\section*{Question}

A doubly clamped silicon beam carries an alternating current in a static magnetic field. Its motional voltage passes through a phase shifter and a limiting amplifier, which returns a current of fixed amplitude to the beam. The beam hardens as it deflects.

(a) Find the feedback phases at which the oscillation frequency is stationary against a change of that phase. (b) Find the smallest drive at which such a phase exists. (c) Determine how phase noise of the amplifier acts there. (d) Evaluate the operating point for a given beam.

\section*{Premises and conventions}

One flexural mode with displacement $x(t)$ is kept. The force is the fundamental component of the magnetic force, with constant amplitude $F$. Write $x=a\cos\varphi$ and let the force be $F\cos(\varphi+\Delta)$, so that the displacement lags the force by $\Delta$, with $0<\Delta<\pi$. For modal mass $m$, put $f=F/m$. Then
\begin{equation}
\ddot x+\gamma\dot x+\omega_0^2x+\alpha x^3=f\cos(\varphi+\Delta),\qquad \alpha>0,\quad \gamma=\omega_0/Q .
\label{eq:duffing}
\end{equation}
Damping, nonlinearity and drive are weak: $\gamma\ll\omega_0$, $\alpha a^2\ll\omega_0^2$ and $f\ll\omega_0^2a$. The detected voltage is the motional one, proportional to $\dot x$, and the current source adds no damping.

Since $\dot x$ leads $x$ by $\pi/2$, a circuit whose current leads the motional voltage by $\theta$ imposes
\begin{equation}
\Delta=\theta+\frac{\pi}{2}.
\label{eq:theta}
\end{equation}
The phase $\theta$ does not depend on frequency over the range considered. A disturbance of $\theta$ is therefore an equal disturbance of $\Delta$.

\section*{Step 1: slow equations}

Set $x=a\cos\varphi$ and $\dot x=-\omega_0a\sin\varphi$, with $a$ and $\varphi$ functions of time. Consistency of the two expressions requires
\begin{equation}
\dot a\cos\varphi-a(\dot\varphi-\omega_0)\sin\varphi=0 .
\end{equation}
Insertion into \eqref{eq:duffing} gives
\begin{equation}
-\omega_0\dot a\sin\varphi-\omega_0a(\dot\varphi-\omega_0)\cos\varphi=R,
\end{equation}
\begin{equation}
R=\gamma\omega_0a\sin\varphi-\alpha a^3\cos^3\varphi+f\cos(\varphi+\Delta).
\end{equation}
Solving these two linear equations yields
\begin{equation}
\dot a=-\frac{R\sin\varphi}{\omega_0},\qquad
a(\dot\varphi-\omega_0)=-\frac{R\cos\varphi}{\omega_0}.
\end{equation}
Under the weakness premises, $a$ and $\Delta$ are held fixed while the right-hand sides are averaged over one cycle. The averages needed are $\langle\sin^2\varphi\rangle=\langle\cos^2\varphi\rangle=1/2$, $\langle\cos^4\varphi\rangle=3/8$ and $\langle\sin\varphi\cos\varphi\rangle=\langle\sin\varphi\cos^3\varphi\rangle=0$. With $\cos(\varphi+\Delta)=\cos\varphi\cos\Delta-\sin\varphi\sin\Delta$, the result is
\begin{equation}
\dot a=-\frac{\gamma a}{2}+\frac{f\sin\Delta}{2\omega_0},\qquad
\dot\varphi=\omega_0+\frac{3\alpha a^2}{8\omega_0}-\frac{f\cos\Delta}{2\omega_0a}.
\label{eq:slow}
\end{equation}

Introduce the scaled variables
\begin{equation}
A=\frac{f}{\gamma\omega_0},\quad r=\frac aA,\quad \tau=\frac{\gamma t}{2},\quad \psi=\varphi-\omega_0t,\quad
p=\frac{3\alpha A^2}{4\gamma\omega_0}.
\end{equation}
With a prime for $d/d\tau$, equations \eqref{eq:slow} become
\begin{equation}
r'=-r+\sin\Delta,\qquad \psi'=pr^2-\frac{\cos\Delta}{r}.
\label{eq:scaled}
\end{equation}
The parameter $p$ is proportional to $F^2$.

\section*{Step 2: frequency set by the loop}

At fixed $\Delta$, the first equation of \eqref{eq:scaled} relaxes to $r=\sin\Delta$ from any initial amplitude governed by it. The scaled detuning $\nu=2(\omega-\omega_0)/\gamma$ is the steady value of $\psi'$:
\begin{equation}
\nu(\Delta)=p\sin^2\Delta-\cot\Delta .
\label{eq:nu}
\end{equation}
Its slope is
\begin{equation}
\frac{d\nu}{d\Delta}=2p\sin\Delta\cos\Delta+\frac{1}{\sin^2\Delta}.
\label{eq:slope}
\end{equation}
For $0<\Delta\le\pi/2$ the first term is non-negative and the second positive, so no stationary point exists there. For $\Delta>\pi/2$, the cosine is negative and
\begin{equation}
\frac{d\nu}{d\Delta}=\frac{1-2p\,g(\Delta)}{\sin^2\Delta},\qquad g(\Delta)=\sin^3\Delta\,|\cos\Delta| .
\label{eq:g}
\end{equation}
The frequency is stationary where $2p\,g(\Delta)=1$.

\section*{Step 3: smallest drive}

On $\pi/2<\Delta<\pi$, $g=-\sin^3\Delta\cos\Delta$, hence
\begin{equation}
\frac{dg}{d\Delta}=\sin^2\Delta\,(\sin^2\Delta-3\cos^2\Delta).
\end{equation}
This is positive up to $\tan^2\Delta=3$, that is $\Delta=2\pi/3$, and negative beyond it. The maximum is
\begin{equation}
g\!\left(\frac{2\pi}{3}\right)=\left(\frac{\sqrt3}{2}\right)^3\frac12=\frac{3\sqrt3}{16}.
\end{equation}
A stationary point therefore requires $p\ge p_c$, where
\begin{equation}
p_c=\frac{8}{3\sqrt3}.
\label{eq:pc}
\end{equation}

This threshold is also the critical drive $F_c$ of the open-loop resonator, defined as the border between a single-valued and a multivalued response to an external force of fixed amplitude. In open loop, $\nu$ is imposed and $\Delta$ adjusts itself, but the steady relations $r=\sin\Delta$ and \eqref{eq:nu} are the same. As $\Delta$ runs from $0$ to $\pi$, $\nu$ runs from $-\infty$ to $\infty$. For $p\le p_c$ it increases strictly, with at most an isolated zero of slope, and each $\nu$ has one response. For $p>p_c$ the slope changes sign, and some values of $\nu$ have three responses.

The border can be checked by eliminating $\Delta$. With $y=r^2$, the relations $\sin\Delta=r$ and $\cos\Delta=r(py-\nu)$ give $y[1+(py-\nu)^2]=1$. At $p=p_c$ and $\nu=\sqrt3$,
\begin{equation}
y\left[1+(p_cy-\sqrt3)^2\right]-1=p_c^2\left(y-\frac34\right)^3,
\label{eq:triple}
\end{equation}
so three responses merge at $r^2=3/4$, which is $\sin^2(2\pi/3)$.

Since $p=p_c(F/F_c)^2$, the condition $2pg=1$ becomes
\begin{equation}
\boxed{\left(\frac{F}{F_c}\right)^2\sin^3\Delta\,|\cos\Delta|=\frac{3\sqrt3}{16},\qquad \frac{\pi}{2}<\Delta<\pi .}
\label{eq:result}
\end{equation}
Below $F_c$ there is no solution. At $F_c$ there is one, $\Delta=2\pi/3$, or 120 degrees. Above $F_c$ there are two, one on each side of $2\pi/3$. By \eqref{eq:g}, the frequency has a local maximum at the smaller lag and a local minimum at the larger one.

At which feedback phases does the oscillation frequency stop responding to a change of phase? The figure shows the scaled detuning $\nu(\Delta)$ from \eqref{eq:nu}, with the drive held fixed along each curve at 0.5, 1 and 1.5 times $F_c$. The weakest drive gives a curve that rises throughout, the critical one levels off only at $\Delta=2\pi/3$, and the strongest has a maximum and a minimum on either side of that lag.

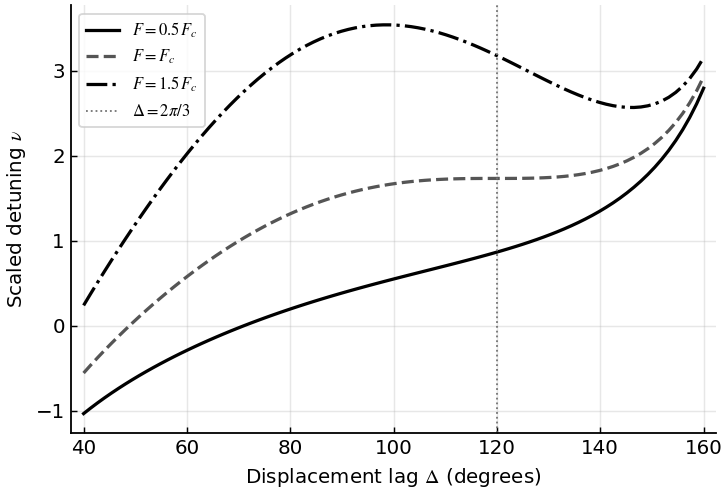

\section*{Step 4: behaviour at the critical point}

At $p=p_c$ and $\Delta=2\pi/3$ the first derivative of $\nu$ vanishes. The next two are
\begin{equation}
\frac{d^2\nu}{d\Delta^2}=2p_c\cos2\Delta-\frac{2\cot\Delta}{\sin^2\Delta}
=-\frac{8}{3\sqrt3}+\frac{8}{3\sqrt3}=0,
\end{equation}
\begin{equation}
\frac{d^3\nu}{d\Delta^3}=-4p_c\sin2\Delta+\frac{4\cot^2\Delta}{\sin^2\Delta}+\frac{2}{\sin^4\Delta}
=\frac{16}{3}+\frac{16}{9}+\frac{32}{9}=\frac{32}{3}.
\end{equation}
A small static phase error $\delta$ thus gives
\begin{equation}
\nu=\sqrt3+\frac{16}{9}\,\delta^3+O(\delta^4).
\label{eq:cubic}
\end{equation}

\section*{Step 5: fluctuating feedback phase}

Let $\Delta$ acquire a small disturbance $\varepsilon e^{is\tau}$, where $s=2\Omega/\gamma$ and the noise frequency satisfies $\Omega\ll\omega_0$. Linearising \eqref{eq:scaled} about $r=\sin\Delta$, with $\delta r$ and $\delta\psi$ as complex amplitudes, gives
\begin{equation}
\delta r=\frac{\cos\Delta}{1+is}\,\varepsilon,\qquad
is\,\delta\psi=\varepsilon+\left(2p\sin\Delta+\frac{\cos\Delta}{\sin^2\Delta}\right)\delta r .
\end{equation}
Substituting $\delta r$ and using \eqref{eq:slope} with $1/\sin^2\Delta=1+\cot^2\Delta$, one finds
\begin{equation}
is\,\delta\psi=\frac{d\nu/d\Delta+is}{1+is}\,\varepsilon .
\label{eq:transfer}
\end{equation}
If the slope is not zero, $\delta\psi$ grows as $1/s$ when $s\to0$: slow amplifier phase noise accumulates in the oscillator phase. At every solution of \eqref{eq:result} the slope vanishes and
\begin{equation}
\delta\psi=\frac{\varepsilon}{1+is},\qquad |\delta\psi|\le|\varepsilon| .
\end{equation}
To first order, the phase noise passes through a low-pass filter and does not accumulate. This is the evasion of phase noise.

Drive-amplitude noise is not evaded. Because $p\propto F^2$, a small static change $\delta F$ at the critical point shifts the detuning by
\begin{equation}
\delta\nu=2p_c\sin^2\Delta\,\frac{\delta F}{F}=\frac{4}{\sqrt3}\,\frac{\delta F}{F}.
\end{equation}
The limiter enters the result through the premise $\delta F=0$.

\section*{Step 6: constants of the beam}

Let the beam have length $L$, width $b$ and thickness $h$ along the motion. It has no built-in tension, and its conductor adds no stiffness. Take the clamped trial shape $u(z)=[1-\cos(2\pi z/L)]/2$, so that $x$ is the midpoint deflection. The axial tension is uniform, with stretching strain $(x^2/2L)\int_0^Lu_z^2\,dz$. For Young's modulus $E$ and $I_b=bh^3/12$, the elastic energy is
\begin{equation}
U=\frac{EI_bx^2}{2}\int_0^Lu_{zz}^2\,dz+\frac{Ebh\,x^4}{8L}\left(\int_0^Lu_z^2\,dz\right)^2 .
\end{equation}
The integrals equal $2\pi^4/L^3$ and $\pi^2/(2L)$. The restoring force $dU/dx=kx+k_3x^3$ then has
\begin{equation}
k=\frac{\pi^4Ebh^3}{6L^3},\qquad k_3=\frac{\pi^4Ebh}{8L^3}=\frac{3k}{4h^2}.
\end{equation}
With $\omega_0^2=k/m$ and $\alpha=k_3/m$, the scales become $A=FQ/k$ and $p=3Q^3k_3F^2/(4k^3)$. Setting $p=p_c$ gives
\begin{equation}
F_c=\sqrt{\frac{32\,k^3}{9\sqrt3\,Q^3k_3}} .
\end{equation}
A field $B$ perpendicular to the beam and to its motion exerts the force $BI$ per length for current amplitude $I$. The modal force is $F=BI\int_0^Lu\,dz=BIL/2$, so the critical current is $I_c=2F_c/(BL)$.

For a beam along $[100]$ with stress-free sides, the transverse strain is $-C_{12}/(C_{11}+C_{12})$ times the axial strain. Hence
\begin{equation}
E=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}} .
\end{equation}

\section*{Step 7: numerical illustration}

The compiled values by Oses (2018) are $C_{11}=$ 165.64~GPa and $C_{12}=$ 63.94~GPa, which give $E=$ 130~GPa. The model beam has $L=$ 100~$\mu$m, $b=$ 2~$\mu$m and $h=$ 1~$\mu$m. Its given small-amplitude resonance is at 780~kHz, the field is 0.5~T, and the quality factor is assumed to be 1000.

The stiffness is $k=$ 4.22~N/m. The critical force amplitude is 221~pN, supplied by a current amplitude of 8.83~$\mu$A. At $\Delta=2\pi/3$ the midpoint amplitude is $a=(\sqrt3/2)F_cQ/k=$ 45.3~nm. By \eqref{eq:theta}, the current must lead the motional voltage by $\theta=\pi/6$. The oscillation lies $\sqrt3f_0/(2Q)=$ 675~Hz above the small-amplitude resonance frequency $f_0$.

Now let the feedback phase drift by an assumed 0.02~rad. Evaluating \eqref{eq:nu} before and after the drift gives a frequency change of 5.61~mHz at the evasion point. At the same drive with $\Delta=\pi/2$ initially, the same drift changes the frequency by 7.56~Hz, larger by a factor of 1350. These results belong to the model beam with its assumed quality factor.